Bulk Rayleigh scatter accepted by a lens cone

Premises and conventions

• SI units. The light is monochromatic, with vacuum wavelength λ, time factor exp(−iωt) and k₀ = 2π/λ.

• The medium is a non-magnetic, non-absorbing liquid of mean relative permittivity ε = n². The wavenumber in it is k = nk₀. A plane wave of amplitude E₀ carries the irradiance I₀ = ½nε₀c|E₀|².

• The liquid fills a laterally unbounded film 0 ≤ z ≤ L. The faces do not reflect: light that reaches a face leaves the film. The z axis is the lens axis.

• The incident beam is collimated. It runs along +z unless a tilt is stated.

• A direction is the unit vector s = (sin θ cos φ, sin θ sin φ, cos θ), with dΩ = sin θ dθ dφ. The indexes 1, 2, 3 stand for x, y, z. Angles are measured inside the liquid and enter formulas in radians.

• The forward cone of half-angle t is the set of directions θ ≤ t. A lens of numerical aperture NA = n sin t behind the exit face accepts every ray in this cone, wherever the ray starts, and rejects the others.

• The scattering coefficient α is the power scattered into all directions, per unit path and per unit beam power. The optical thickness is τ = αL.

• Power fractions refer to the power P₀ entering the film. The unscattered beam is not counted as stray light.

Problem 1. One small fluctuation

A region of volume v has the permittivity ε + δε, where δε is a real scalar and |δε| ≪ ε. Its linear size is small compared with 1/k. The incident field is E₀e, with a polarisation vector e that may be complex and obeys e*·e = 1. Find the differential cross-section to lowest order in δε.

Solution. To first order in δε, the source of the scattered wave is the excess polarisation driven by the incident field (first Born approximation). The region is small, so the phase is uniform across it. The excess polarisation ε₀ δε E₀e then adds up to a point dipole

  p = ε₀ v δε E₀ e.

Since δε is a scalar, p is parallel to e. At a distance r ≫ 1/k, a dipole embedded in the liquid radiates the field

  E = [k²/(4πε₀ε)] [p − (s·p)s] exp(ikr)/r.

Insert p and use k²/ε = k₀²:

  E = E₀ [k₀² v δε/(4π)] [e − (s·e)s] exp(ikr)/r.

The vector in the last bracket is the part of e transverse to s. Its squared length is

  |e − (s·e)s|² = 1 − 2|s·e|² + |s·e|² = 1 − |s·e|².

Incident and scattered waves travel in the same medium, so their irradiances are in the ratio |E|²/|E₀|². The power scattered per solid angle, divided by I₀, is therefore

  dσ/dΩ = r²|E|²/|E₀|² = [k₀⁴ (v δε)²/(16π²)] (1 − |s·e|²).   (1)

For linear polarisation, (1) vanishes along e and is largest in the plane normal to e.

Problem 2. The angular distribution

(a) Find the total cross-section σ. (b) Find the phase function Φ = (dσ/dΩ)/σ, first for a given e, then for unpolarised light along z.

Solution. (a) Over the full sphere, the integral of sᵢsⱼ vanishes for i ≠ j by symmetry. The three integrals with i = j are equal and add up to 4π, so each is 4π/3. For every unit vector e,

  ∫ (1 − |s·e|²) dΩ = 4π − 4π/3 = 8π/3.

With (1),

  σ = k₀⁴ (v δε)²/(6π).   (2)

The total cross-section is independent of the polarisation.

(b) Divide (1) by (2):

  Φₑ(s) = [3/(8π)] (1 − |s·e|²).   (3)

Unpolarised light is an incoherent mixture of two orthogonal polarisations of equal power. Take them along x and y. The angular factors are

  1 − sin²θ cos²φ  for e along x,
  1 − sin²θ sin²φ  for e along y.

Both polarisations have the same σ, so they enter the scattered light with equal weight. The mean of the two factors is 1 − ½ sin²θ = ½(1 + cos²θ). Hence

  Φ(θ) = [3/(16π)] (1 + cos²θ),  ∫ Φ dΩ = 1.   (4)

This is the Rayleigh phase function. It is independent of φ, unchanged by θ → π − θ, and twice as large at θ = 0 as at θ = π/2. Integration over φ shows that μ = cos θ is distributed on −1 ≤ μ ≤ 1 with the density (3/8)(1 + μ²).

Problem 3. From fluctuations to the coefficient α

Divide the liquid into cells of volume v, each meeting the conditions of Problem 1. Assume that the δε of different cells are independent and have zero mean. Assume also that they are caused by changes of the density ρ:

  δε = g ξ,  ξ = δρ/ρ,  g = ρ(∂ε/∂ρ) at constant temperature.

The liquid is in equilibrium at temperature T and has the isothermal compressibility κ. Show that its scattered light follows (4), and find α.

Solution. In a given direction the wave from cell j arrives with a phase ψⱼ fixed by the position of the cell. The mean scattered power is proportional to

  ⟨|Σⱼ δεⱼ exp(iψⱼ)|²⟩ = Σⱼ Σₗ ⟨δεⱼ δεₗ⟩ exp[i(ψⱼ − ψₗ)].

Independence and zero mean remove the terms with j ≠ l. The remaining terms carry no phase. The cells thus add in power, and the liquid has the angular distribution of a single cell: (3) for polarised light, (4) for unpolarised light.

A slice of thickness dz in a beam of area A holds A dz/v cells. Each scatters the mean power ⟨σ⟩I₀ out of the beam power AI₀. The fraction scattered in the slice is ⟨σ⟩ dz/v, and (2) gives

  α = ⟨σ⟩/v = k₀⁴ v ⟨δε²⟩/(6π).

The reversible work needed to change the density of a cell at constant T, with the rest of the liquid as reservoir, is vξ²/(2κ) to second order in ξ. The Boltzmann weight exp[−vξ²/(2κk_BT)] is a Gaussian of variance

  ⟨ξ²⟩ = k_BT κ/v.

Then v⟨δε²⟩ = g² k_BT κ, and the cell volume drops out:

  α = k₀⁴ g² k_BT κ/(6π) = 8π³ g² k_BT κ/(3λ⁴).   (5)

This is Einstein's formula for density scattering. The wavelength in it is the vacuum wavelength, because the factors of n cancelled in k²/ε.

Problem 4. The fraction sent into a cone

An unpolarised beam crosses the film. (a) Find the share F(t) of the scattered light that goes into the forward cone of half-angle t. (b) Find the fraction η of the incident power sent into that cone, to first order in τ. (c) Find the shares of the forward hemisphere and of a backward cone.

Solution. (a) Integrate (4) over the cone and substitute μ = cos θ:

  F(t) = 2π ∫ Φ(θ) sin θ dθ  (θ from 0 to t)
     = (3/8) ∫ (1 + μ²) dμ  (μ from cos t to 1)
     = (3/8) [(1 − cos t) + (1 − cos³t)/3].

The constant terms add up to (3/8)(4/3) = 1/2, so

  F(t) = 1/2 − (3 cos t + cos³t)/8.   (6)

(b) By the definition of α, the unscattered power obeys dP/dz = −αP, so P(z) = P₀ exp(−αz). The fraction scattered at least once is

  1 − exp(−τ) = τ − τ²/2 + …

To first order this is τ = αL. A share F(t) of these first scatterings points into the cone. Counting each of them as accepted gives the thin-path result

  η = αL F(t) = αL [1/2 − (3 cos t + cos³t)/8].   (7)

The factor αL holds the strength of the scattering and the path; the factor F holds the aperture. Problem 6 bounds the effect of attenuation and repeated scattering on (7).

(c) Equation (6) gives F(0) = 0, F(π/2) = 1/2 and F(π) = 1. Its derivative

  F′(t) = (3/8)(1 + cos²t) sin t

is positive for 0 < t < π. A lens has t ≤ π/2, so its η is at most αL/2.

Since Φ is unchanged by θ → π − θ, a backward cone of half-angle t receives the same share F(t) as the forward cone. Equivalently, F(π − t) = 1 − F(t).

Problem 5. Narrow cones and the numerical aperture

(a) Expand F for small t. (b) Write F in terms of NA. (c) Enclose F between two simple bounds, and find the half-angle at which each differs from F by 5 % of F.

Solution. (a) Put h = 1 − cos t. Then 3 cos t + cos³t = 4 − 6h + 3h² − h³, and (6) becomes

  F = (6h − 3h² + h³)/8.

Insert h = t²/2 − t⁴/24 + …, so that 6h = 3t² − t⁴/4 + … and 3h² = 3t⁴/4 + …, while h³ starts at order t⁶:

  F = 3t²/8 − t⁴/8 + O(t⁶).

For a narrow cone, therefore,

  η → 3αL t²/8  as t → 0,   (8)

with the leading relative correction −t²/3. The limit 3t²/8 is the forward value Φ(0) = 3/(8π) times the solid angle πt² of the cone. An isotropic distribution, Φ = 1/(4π), would give t²/4. The Rayleigh pattern puts 3/2 times as much light into a narrow cone.

(b) Since sin²t = 2h − h², the terms 6h − 3h² equal 3 sin²t. Thus

  F = (3/8) sin²t + (1 − cos t)³/8.   (9)

With u = sin t = NA/n and t ≤ π/2,

  F = 3u²/8 + [1 − √(1 − u²)]³/8 = 3u²/8 + u⁶/64 + O(u⁸).

The series in u has no fourth-order term. At small aperture the accepted fraction is (3/8) αL (NA/n)². At fixed NA, a larger n narrows the cone in the liquid and lowers F.

(c) The second term of (9) is not negative, which gives a lower bound. For an upper bound use 1 + cos²t ≤ 2 and sin t ≤ t in the derivative: F′(t) ≤ 3t/4. Integration from 0 gives the right-hand side of

  (3/8) sin²t ≤ F(t) ≤ 3t²/8.   (10)

Solve numerically with F from (6). The upper bound lies 5 % above F at t = 22.1°. The lower bound lies 5 % below F at t = 59.2°.

The share F(t) of the scattered light inside the cone is plotted against the half-angle t for an unpolarised axial beam, together with the two bounds (10); vertical lines mark the angles at which they differ from F by 5 %. The three curves merge for narrow cones, but (3/8) sin²t follows F to much wider angles than 3t²/8 does. At t = π/2, F reaches 1/2, while the lower bound levels off at 3/8 and the upper bound has risen to 0.93.

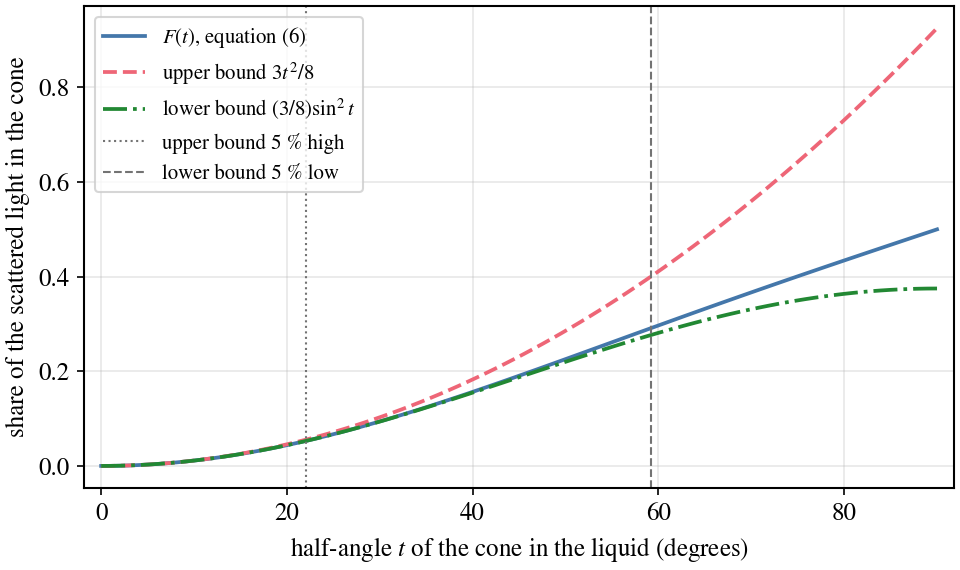

Problem 6. What a thin path means

Treat the light as power travelling along rays. By (2), every ray is scattered at the rate α per unit path, whatever its polarisation. Let η* be the fraction of P₀ that leaves the exit face inside the cone after one or more scatterings. For τ < 1 and 0 < t < π/2, bound the difference between η* and the η of (7).

Solution. Split η* into the part η₁ scattered once and the part scattered more than once.

Once scattered. Light scattered at depth z into the angle θ has travelled the path z before the event and has the path (L − z)/cos θ still to go. Hence

  η₁ = ∫ dΩ Φ(θ) ∫ α exp[−αz − α(L − z)/cos θ] dz,

with Ω running over the cone and z from 0 to L. Inside the cone the whole path is at most L/cos t. The exponential therefore lies between exp(−τ/cos t) and 1. Without it the integral equals τF = η. Using exp(−x) ≥ 1 − x,

  η (1 − τ/cos t) ≤ η₁ ≤ η.

Scattered more than once. A ray that leaves its first scattering with direction cosine μ reaches a face after a path of at most L/|μ|. Its probability of scattering again is at most 1 − exp(−τ/|μ|), and so at most the smaller of 1 and τ/|μ|.

Average this bound with the density (3/8)(1 + μ²) of Problem 2. The two signs of μ contribute equally, which turns the prefactor into 3/4. The two ranges of positive μ give

  ∫ (1 + μ²) dμ = τ + τ³/3  (μ from 0 to τ),
  ∫ (1 + μ²)(τ/μ) dμ = τ ln(1/τ) + τ(1 − τ²)/2  (μ from τ to 1).

The average is (3τ/4)[3/2 + ln(1/τ) − τ²/6]. It is less than

  Q = (3τ/4) [3/2 + ln(1/τ)].

At most the fraction τ of P₀ is scattered a first time. At most τQ is then scattered more than once, and the part of it that enters the cone lies between 0 and τQ.

Add the two parts and divide by η = τF:

  −τ/cos t ≤ η*/η − 1 ≤ Q/F(t).   (11)

At fixed t, both limits tend to zero as τ → 0. The conditions τ ≪ cos t and Q ≪ F(t) are sufficient for the path to count as thin in (7).

Problem 7. Polarised and tilted beams

Keep the cone centred on the lens axis. Let the beam have the polarisation e and make the angle β < π/2 with that axis. Find the accepted fraction to first order in the optical path αL/cos β. Treat TE light (e normal to the plane of incidence), TM light (e in that plane) and unpolarised light.

Solution. By (3), the share of the scattered light inside the cone is

  Fₑ = [3/(8π)] [Ω − Σᵢ Σⱼ eᵢ* eⱼ Mᵢⱼ],  Mᵢⱼ = ∫ sᵢsⱼ dΩ over the cone.

Write w = cos t. The solid angle of the cone is Ω = 2π(1 − w). Integration over φ removes the off-diagonal elements of M and makes M₁₁ = M₂₂. The trace of M is Ω, because s is a unit vector. So

  M₃₃ = 2π(1 − w³)/3,
  M₁₁ = (Ω − M₃₃)/2 = π[(1 − w) − (1 − w³)/3].

With |e₁|² + |e₂|² = 1 − |e₃|², the double sum is M₁₁ + (M₃₃ − M₁₁)|e₃|². The two combinations needed are

  Ω − M₁₁ = π[(1 − w) + (1 − w³)/3] = (8π/3) F(t),
  M₃₃ − M₁₁ = π(w − w³) = π cos t sin²t.

Therefore

  Fₑ = F(t) − (3/8) |e₃|² cos t sin²t.   (12)

A beam along the axis has e₃ = 0. For such a beam, (7) holds for every state of polarisation.

For a tilted beam, TE light has e₃ = 0 and TM light has |e₃| = sin β. Unpolarised light is the equal mixture of the two. The path in the film is L/cos β, so

  η(β) = (αL/cos β) [F(t) − (3/8) b sin²β cos t sin²t],   (13)

with b = 0 for TE, b = 1 for TM and b = 1/2 for unpolarised light.

For β > 0 and 0 < t < π/2, the cone accepts less scatter from a TM beam than from a TE beam of equal power. At t = π/2 the polarisation term vanishes: half of the scattered light heads for the exit face at any tilt.

Problem 8. Flare on a wafer

In an exposure the beam runs from the lens to the wafer. Put an absorbing wafer at the exit face z = L in place of the collecting lens, and work to first order in τ.

(a) A narrow unpolarised beam runs along the axis. Find the fraction G(R) of its power that is scattered onto the wafer within a distance R of the axis.

(b) A uniform field of rays parallel to z fills the film, apart from a dark cylinder of radius R. Define the flare f(R) as the scattered irradiance at the centre of the dark disc on the wafer, divided by the irradiance of the bright field. Find f(R).

Solution. (a) From a point on the axis at the height ζ = L − z above the wafer, the disc of radius R subtends a cone with

  cos t = ζ/√(ζ² + R²).

By (7), a slice dζ sends the fraction αF(t) dζ into this cone. So G(R) = α ∫ F dζ, with ζ from 0 to L. The antiderivatives are

  ∫ cos t dζ = √(ζ² + R²),
  ∫ cos³t dζ = √(ζ² + R²) + R²/√(ζ² + R²).

With S = √(L² + R²), the definite integrals are S − R and S + R²/S − 2R. Insert them in (6):

  G(R) = αL/2 − (α/8)(4S + R²/S − 5R).   (14)

For R ≪ L the bracket is 4L − 5R to first order in R, and G ≈ 5αR/8, independent of the film thickness. For R ≫ L the bracket falls as 3L²/(2R), and G tends to αL/2. No aperture stands between the film and the wafer, so the wafer receives the whole forward hemisphere.

Half of this light lands inside the radius at which G = αL/4. With x = R/L the condition reads

  4√(1 + x²) + x²/√(1 + x²) − 5x = 2.

G increases with R, so there is a single root, x = 0.587. The width of the halo is set by L and is independent of α.

(b) The halo of a narrow beam is rotationally symmetric and moves with the beam. A beam at the distance r from the centre thus gives the centre the same irradiance that a beam on the axis gives at the distance r. Summing over all beams with r > R yields the part of the halo outside R:

  f(R) = G(∞) − G(R) = (α/8)(4S + R²/S − 5R).   (15)

The flare decreases with R from the limit f(0) = αL/2.

Problem 9. A model of the water immersion film

A water film of thickness L = 1 mm is used at λ = 193 nm and T = 295 K. Represent it by the liquid of Problem 3, with the assumed parameters

  n = 1.44,  g = 1.2,  κ = 5 × 10⁻¹⁰ Pa⁻¹.

All results in this problem and the next are those of the model liquid.

(a) Check the conditions of Problem 1 for cubic cells of assumed edge a = 2 nm. (b) Find α and τ. (c) Find the flare on the wafer in the limit of a small dark disc, and for an assumed disc radius R = 0.1 mm.

Solution. (a) The size parameter of a cell is ka = 2πna/λ = 0.094. With v = a³, the root-mean-square fluctuation of the permittivity is g√(k_BTκ/v), which is the fraction 0.0092 of ε. Both numbers are below one tenth.

(b) The ingredients of (5) are

  k₀ = 3.26 × 10⁷ m⁻¹,  k_BT κ = 2.04 × 10⁻³⁰ m³.

They give

  α = 0.175 m⁻¹,  τ = αL = 1.75 × 10⁻⁴.

The mean path between scatterings is 1/α = 5.72 m, more than a thousand times the film thickness.

(c) The wafer receives the scattered fraction αL/2 = 8.74 × 10⁻⁵, which is also the flare f(0). For R = 0.1 mm, (15) gives f = 7.71 × 10⁻⁵. Half of the halo of a narrow beam lands within 0.587 mm of the beam.

Problem 10. Scatter from the film accepted by the lens

An unpolarised beam crosses the film of Problem 9 along the axis, towards a lens of assumed numerical aperture NA = 1.35.

(a) Find the accepted fraction η and bound the error of the thin-path formula. (b) Compare with the narrow-cone forms, also for the assumed apertures 0.3, 0.9 and 1.2. (c) Find the accepted fraction for an assumed beam tilt β = 60°. (d) For the axial beam, account for all the scattered power.

Solution. (a) In the liquid, sin t = NA/n = 0.938. So t = 1.22 rad = 69.6° and cos t = 0.348. Equations (6) and (7) give

  F = 0.364,  η = αL F = 6.37 × 10⁻⁵.

For the bounds (11), τ/cos t = 5.02 × 10⁻⁴ and Q = 0.00133. With attenuation and repeated scattering included, the accepted fraction η* lies at most 0.050 % below η and at most 0.37 % above it. The thin-path formula holds to better than one per cent for this film and cone.

(b) The same steps for each aperture give:

  NA | t | F | 3t²/8 | (3/8) sin²t | η
  0.3 | 12.0° | 0.0163 | 0.0165 | 0.0163 | 2.84 × 10⁻⁶
  0.9 | 38.7° | 0.148 | 0.171 | 0.146 | 2.58 × 10⁻⁵
  1.2 | 56.4° | 0.272 | 0.364 | 0.260 | 4.75 × 10⁻⁵
  1.35 | 69.6° | 0.364 | 0.554 | 0.330 | 6.37 × 10⁻⁵

Each F lies between the bounds (10). At NA = 0.3 the narrow-cone form 3t²/8 is too high by 1.5 %. At NA = 1.35 it is too high by 52 % and exceeds 1/2, the share of the whole forward hemisphere. At the same aperture, (3/8) sin²t is too low by 9.5 %.

(c) Since β < t, the tilted beam itself lies inside the cone. Its path in the film is 2 mm. Equation (13) gives

  TE: η = 1.27 × 10⁻⁴,
  TM: η = 9.72 × 10⁻⁵,
  unpolarised: η = 1.12 × 10⁻⁴.

All three exceed the value for the axial beam. For TM and unpolarised light, the longer path outweighs the smaller share of the cone.

(d) To first order, the film scatters the fraction αL = 1.75 × 10⁻⁴ of the axial beam. Of the incident power,

  αL/2 = 8.74 × 10⁻⁵ goes backward,
  αL(1/2 − F) = 2.37 × 10⁻⁵ goes forward outside the cone,
  αL F = 6.37 × 10⁻⁵ goes forward inside the cone.

For the 1 mm model film at 193 nm, the lens of NA = 1.35 thus accepts 36.4 % of the scattered light, which is the fraction 6.37 × 10⁻⁵ of the incident power.